# Yield onset and shakedown range of a copper via

## Premises and result

The via is a circular cylinder of radius $a$ along $z$, bonded to an unbounded matrix. It is deep: it is infinitely long, no field depends on $z$, and the axial strain relative to the freely expanding matrix is zero. Via and matrix are isotropic and share Young's modulus $E>0$ and Poisson's ratio $\nu$, with $-1<\nu<1/2$. The matrix stays elastic. The via is perfectly plastic, with von Mises yield stress $\sigma_y$ and the associated flow rule.

Strains are small, the response is quasi-static and independent of rate, and the temperature $T$ is uniform. No parameter depends on temperature. At $T_0$ there is neither stress nor plastic strain. Tension is positive, $\Delta T=T-T_0$, and $\Delta\alpha=\alpha_{\rm via}-\alpha_{\rm matrix}\neq0$ is the difference of the linear expansion coefficients.

**Yield onset.** On heating or cooling from $T_0$, the whole via first yields when $|\Delta T|$ reaches

$$\Delta T_y=\frac{2(1-\nu)\,\sigma_y}{E\,|\Delta\alpha|}.\tag{1}$$

**Shakedown.** Let the temperature cycle within a window of total range $R=T_{\max}-T_{\min}$, and call a monotonic passage from one end to the other a sweep. After the first sweep, all later cycles are purely elastic if and only if

$$R\le 2\Delta T_y ,\tag{2}$$

wherever the window lies relative to $T_0$.

**Alternating plasticity.** For $R>2\Delta T_y$, each later sweep changes the axial plastic strain by the amount

$$\Delta p=\frac{2(1+\nu)}{5-4\nu}\,|\Delta\alpha|\,(R-2\Delta T_y).\tag{3}$$

The sign alternates, so the net change over a cycle is zero.

## Values for a model copper via

The compiled room-temperature elastic constants of copper are $C_{11}$ = 168.3 GPa, $C_{12}$ = 121.2 GPa and $C_{44}$ = 75.7 GPa (Blaschke). The model takes the bulk modulus $B=(C_{11}+2C_{12})/3$ and, as shear modulus $\mu$, the arithmetic mean of the Voigt and Reuss values

$$\mu_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad \mu_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}.$$

Then $E=9B\mu/(3B+\mu)$ = 128 GPa and $\nu=(3B-2\mu)/(6B+2\mu)$ = 0.345, and the matrix is assigned the same values.

The compiled expansion coefficient of copper is 16.5 ppm/K (Kaye and Laby). The wafer is represented by an assumed coefficient of 3 ppm/K, and the annealed, coarse-grained state of the via by an assumed yield stress of 100 MPa. For this model, $\Delta T_y$ = 76.0 K and the shakedown range is 152 K.

A cycle between $T_0$ and a temperature 125 K higher exceeds the onset but satisfies (2). The first heating leaves an axial plastic strain of −0.0491 %, which later cycles do not change. A cycle of range 300 K violates (2), and each later sweep has $\Delta p$ = 0.148 %.

Over which temperature ranges does the via yield only once, and over which does it keep flowing? The plot shows the magnitude of the change in axial plastic strain on the first heating and on each later sweep, for cycles between $T_0$ and $T_0+R$ with $\sigma_y$ = 100 MPa and $\Delta\alpha$ = 13.5 ppm/K. The via stays elastic up to 76.0 K, yields only on the first heating between that value and 152 K, and flows on every sweep beyond, where the two lines rise with the same slope.

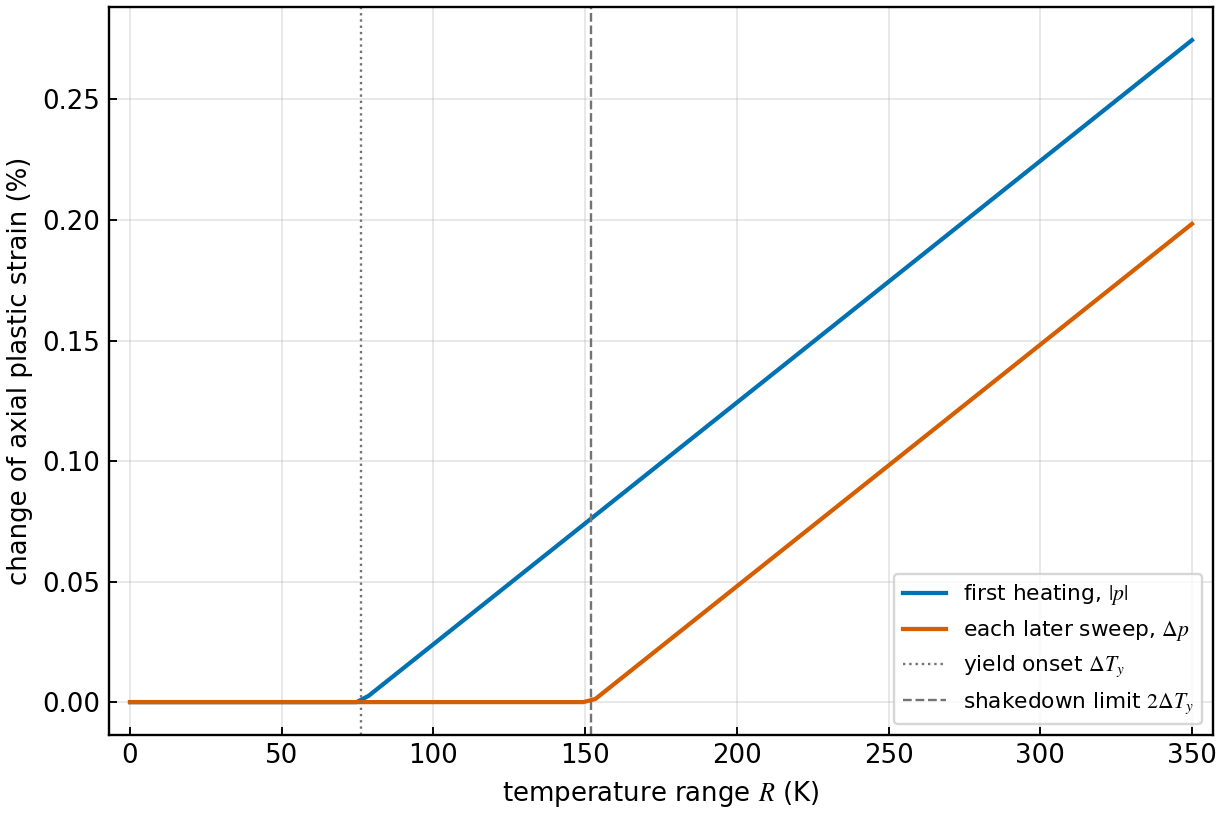

## Notation for both derivations

The Lamé constants are $\mu=E/[2(1+\nu)]$ and $\lambda=2\mu\nu/(1-2\nu)$. Displacements and strains are measured from the freely expanded matrix, so the via carries the isotropic misfit strain $\varepsilon=\Delta\alpha\,\Delta T$.

A uniform plastic strain that conserves volume and is symmetric about the axis has the form $\mathrm{diag}(-p/2,-p/2,p)$. The stress-free strain, or eigenstrain, of the via then has the transverse and axial components

$$e_t=\varepsilon-\frac p2,\qquad e_z=\varepsilon+p .\tag{4}$$

Two positive moduli will appear:

$$k=\frac{E}{2(1-\nu)},\qquad H=\frac{E(5-4\nu)}{4(1-\nu^2)},\qquad \frac kH=\frac{2(1+\nu)}{5-4\nu}.\tag{5}$$

## First derivation: displacement field and flow rule

### Stresses

Take a radial displacement $u(r)$ and a uniform $p$. In each region the eigenstrain is uniform, so equilibrium reduces to

$$\frac{d}{dr}\left[\frac1r\frac{d(ru)}{dr}\right]=0 .$$

The solution that is regular on the axis, vanishes at infinity and is continuous at $r=a$ is $u=\xi r$ inside and $u=\xi a^2/r$ outside, with a constant $\xi$. The outer field has no dilatation, and its radial stress is $-2\mu\xi a^2/r^2$.

Inside, the radial and hoop stresses share a value $\sigma_t$. With $\sigma_z$ the axial stress, Hooke's law gives

$$\sigma_t=\lambda(2\xi-2e_t-e_z)+2\mu(\xi-e_t),$$

$$\sigma_z=\lambda(2\xi-2e_t-e_z)-2\mu e_z .$$

Continuity of the radial stress requires $\sigma_t=-2\mu\xi$, whence

$$\xi=\frac{2(\lambda+\mu)e_t+\lambda e_z}{2(\lambda+2\mu)}=\frac{e_t+\nu e_z}{2(1-\nu)} .$$

The von Mises stress of the state $\mathrm{diag}(\sigma_t,\sigma_t,\sigma_z)$ is $|s|$, where $s=\sigma_z-\sigma_t=-2\mu(\xi+e_z-e_t)$. Inserting (4),

$$s=-2\mu\left[\frac{(1+\nu)\varepsilon-(\tfrac{1}{2}-\nu)p}{2(1-\nu)}+\frac{3p}{2}\right]=-k\varepsilon-Hp .\tag{6}$$

The stress deviator is $(s/3)\,\mathrm{diag}(-1,-1,2)$ throughout the via. The flow rule makes the plastic strain increment parallel to it, so the plastic strain keeps the form assumed, and $dp$ has the sign of $s$.

### Onset

While $p=0$, the stresses are $\sigma_t=-k\varepsilon$ and $\sigma_z=-2k\varepsilon$. The yield condition $|s|=\sigma_y$ becomes $k|\Delta\alpha\,\Delta T|=\sigma_y$, which is (1).

### Cycling

Write $x=-k\varepsilon$, so that $ds=dx-H\,dp$. If $|s|<\sigma_y$, or if $dx$ reduces $|s|$, the step is elastic and $ds=dx$. If $|s|=\sigma_y$ and $dx$ has the sign of $s$, then $ds=0$ and $dp=dx/H$.

Over the window, $x$ spans $X=k|\Delta\alpha|R$. Let the first sweep raise $x$; the opposite case follows by reversing the signs of $x$, $s$ and $p$. Starting from any $s_0$ with $|s_0|\le\sigma_y$, the sweep ends at

$$s_1=\min(s_0+X,\ \sigma_y).$$

An elastic return would end at

$$s_1-X=\min(s_0,\ \sigma_y-X).$$

If $X\le2\sigma_y$, this value is at least $-\sigma_y$. The whole interval from $s_1-X$ to $s_1$ then lies within the yield limits, and every later motion inside the window is elastic.

If $X>2\sigma_y$, the first sweep ends at $s_1=\sigma_y$ and the return reaches $-\sigma_y$ before it is complete. Each later sweep carries $s$ from one limit to the other, and the rest of $X$ is taken up by flow:

$$H\,\Delta p=X-2\sigma_y .$$

Since $\sigma_y=k|\Delta\alpha|\Delta T_y$, the condition $X\le2\sigma_y$ is (2), and the last equation with (5) is (3).

## Second derivation: Fourier energy and minimum principle

### Stored energy

By Eshelby's theorem, a uniform eigenstrain in a circular cylinder within an unbounded, homogeneous, linear elastic solid produces a uniform stress in the cylinder. Plastic flow therefore stays uniform. Axial symmetry and conservation of volume leave $p$ as the single internal variable.

Write the eigenstrain field as $\mathrm{diag}(e_t,e_t,e_z)\,\chi$, where $\chi$ is one in the via and zero outside. Expand $\chi$ in plane waves with wave vectors $\mathbf q$ normal to $z$. Because the elastic constants are the same everywhere, the energy is a sum of independent contributions from these waves.

For one wave, use the axes $\mathbf n=\mathbf q/|\mathbf q|$, $\mathbf t$ and $z$, with $\mathbf t$ normal to the other two. A displacement wave can supply any strain components $nn$, $nt$ and $nz$, but none of $tt$, $zz$ and $tz$. Per unit amplitude of $\chi$, the elastic strains along $\mathbf t$ and $z$ are thus fixed at $-e_t$ and $-e_z$.

The eigenstrain has no shear in these axes, so the free shear strains vanish at the energy minimum. The elastic strain $\eta$ along $\mathbf n$ remains, with the energy density

$$g(\eta)=\frac{\lambda}{2}(\eta-e_t-e_z)^2+\mu\,(\eta^2+e_t^2+e_z^2).$$

Its minimum lies at $\eta=\nu(e_t+e_z)/(1-\nu)$ and equals

$$w=\frac{E}{2(1-\nu^2)}\left(e_t^2+e_z^2+2\nu e_te_z\right).\tag{7}$$

This value does not depend on $\mathbf q$. By Parseval's theorem, the energy of via and matrix per unit length is $w$ times the area integral of $\chi^2$, that is, $\pi a^2w$. Hence $w$ is the total stored energy per unit volume of via. Substituting (4),

$$w(\varepsilon,p)=\frac{E\varepsilon^2}{1-\nu}+k\varepsilon p+\frac{1}{2}Hp^2 .\tag{8}$$

### Stable states

The equivalent plastic strain increment, $(\tfrac{2}{3}\,d\varepsilon^p_{ij}\,d\varepsilon^p_{ij})^{1/2}$, equals $|dp|$. The dissipation per unit volume is therefore $\sigma_y|dp|$. By the incremental minimum principle of associated, rate-independent plasticity, a step to a new misfit $\varepsilon$ takes the plastic strain from $p_{\rm old}$ to the minimiser of

$$w(\varepsilon,p)+\sigma_y\,|p-p_{\rm old}| .$$

This function is strictly convex in $p$. Its minimum stays at $p_{\rm old}$ if and only if $|\partial w/\partial p|\le\sigma_y$ there. By (8), this means that $p_{\rm old}$ lies in the stable interval with the edges

$$p_\pm(\varepsilon)=\frac{-k\varepsilon\pm\sigma_y}{H}.\tag{9}$$

For $p_{\rm old}$ outside the interval, setting the derivative to zero puts the minimiser at the nearer edge.

### Onset

The initial state $p=0$ is stable as long as $k|\varepsilon|\le\sigma_y$. Equality gives (1).

### Cycling

Let the window be $\varepsilon_1\le\varepsilon\le\varepsilon_2$, with $\varepsilon_2-\varepsilon_1=|\Delta\alpha|R$. An elastic cycle needs one value of $p$ that is stable over the whole window. Both edges fall as $\varepsilon$ rises, so the highest lower edge is $P_-=p_-(\varepsilon_1)$ and the lowest upper edge is $P_+=p_+(\varepsilon_2)$. Their difference is

$$P_+-P_-=\frac{2\sigma_y-k|\Delta\alpha|R}{H}=\frac kH\,|\Delta\alpha|\,(2\Delta T_y-R).\tag{10}$$

A common stable value exists if and only if this difference is not negative. Condition (2) is therefore necessary.

To show that it is sufficient, suppose $P_-\le P_+$. An upward step of $p$ ends on a lower edge, hence at or below $P_-$. A downward step ends on an upper edge, hence at or above $P_+$.

Once $\varepsilon_1$ has been visited, $p\ge P_-$, and no later step can undo this inequality. Once $\varepsilon_2$ has been visited, $p\le P_+$ holds and persists in the same way. One sweep visits both ends. It leaves $p$ between $P_-$ and $P_+$, where it is stable over the whole window and moves no more.

If instead $P_->P_+$, each later sweep toward $\varepsilon_1$ raises $p$ to $P_-$, and each sweep toward $\varepsilon_2$ lowers it to $P_+$. The change $P_--P_+$, read from (10), is (3).

## What each route assumes

Both routes use the premises stated at the beginning. They differ in where those premises enter and in the theorems they call on.

| Ingredient | Displacement route | Energy route |
|---|---|---|
| Deep via | Axial strain is set to zero in Hooke's law | All wave vectors are normal to the axis |
| Circular section | Reduces equilibrium to an equation in $r$ | Enters through Eshelby's theorem; (7) does not involve the shape |
| Equal elastic constants | The same $\mu$ stands on both sides of the stress matching | Make the plane waves independent |
| Unbounded elastic matrix | Selects the outer field proportional to $1/r$ | Permits the Fourier expansion over the whole plane |
| Bonded interface | Displacement and radial stress are continuous | One displacement field spans both regions |
| Uniform plastic strain | Is a trial form, confirmed by the resulting deviator | Follows from Eshelby's theorem and symmetry |
| Plastic law | Yield condition and flow rule, stated in stress | Dissipation $\sigma_y\lvert dp\rvert$ and the minimum principle |

In both routes the factor of two in (2) comes from a yield stress that is constant and equal in the two directions of loading. The first yield takes $s$ from zero to one limit, a distance $\sigma_y$. A shaken-down cycle can use the full distance $2\sigma_y$ between the limits, because the plastic strain supplies the offset $-Hp$ in (6).